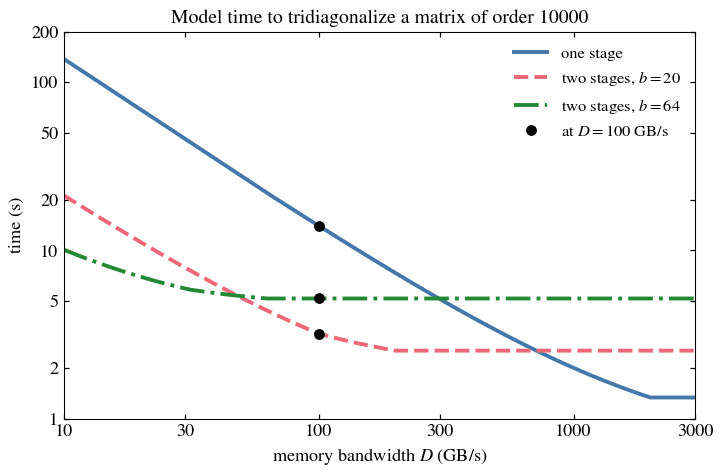

**Need.** A program must find all eigenvalues, without eigenvectors, of a dense symmetric matrix of order 10000. Its first step, reduction to tridiagonal form, may take at most 7 s. Other jobs share the memory, so the bandwidth left for this one varies between 30 and 100 GB/s. The library offers only the three routines in the figure; choose one for the whole range.

**Options.** The one-stage route reads the remaining matrix again for every column. The two-stage route first makes a band of half-width $b$, reading the remaining matrix twice and writing it once per $b$ columns, then shrinks the band to tridiagonal form. The curves are model times with fixed arithmetic rates: $10^{12}$ flop/s, but only $10^{10}$ flop/s for shrinking the band.

**Decide at the weak end.** Follow the vertical line at 30 GB/s. Only one curve passes below 7 s, the green one, at about 5.9 s. The black points at 100 GB/s rank the two-stage options the other way round.

**Why the order changes.** On the right, the two-stage curves are flat, and their levels differ by 2.6 s. That is the price of 44 extra units of $b$, or 0.06 s each, so shrinking the band costs 3.8 s for $b=64$ and 1.2 s for $b=20$. Subtract these from the readings at 30 GB/s: about 2.1 s remains for green and 6.7 s for salmon. The ratio, 3.2, equals $64/20$: what remains is memory traffic, which falls as $1/b$.

**Choice: two stages, $b=64$.** The margin is 1.1 s at 30 GB/s; green reaches the limit only near 20 GB/s. The premium is 2 s at 100 GB/s. The model omits the work of building each panel's reflections. At the slow rate this would add about 2.5 s and use up the margin; at 2.5 times that rate it adds about 1 s and still fits.

**Change the choice** to $b=20$ if the bandwidth never falls below the salmon–green crossing, and to one stage if it always stays above the blue–salmon crossing.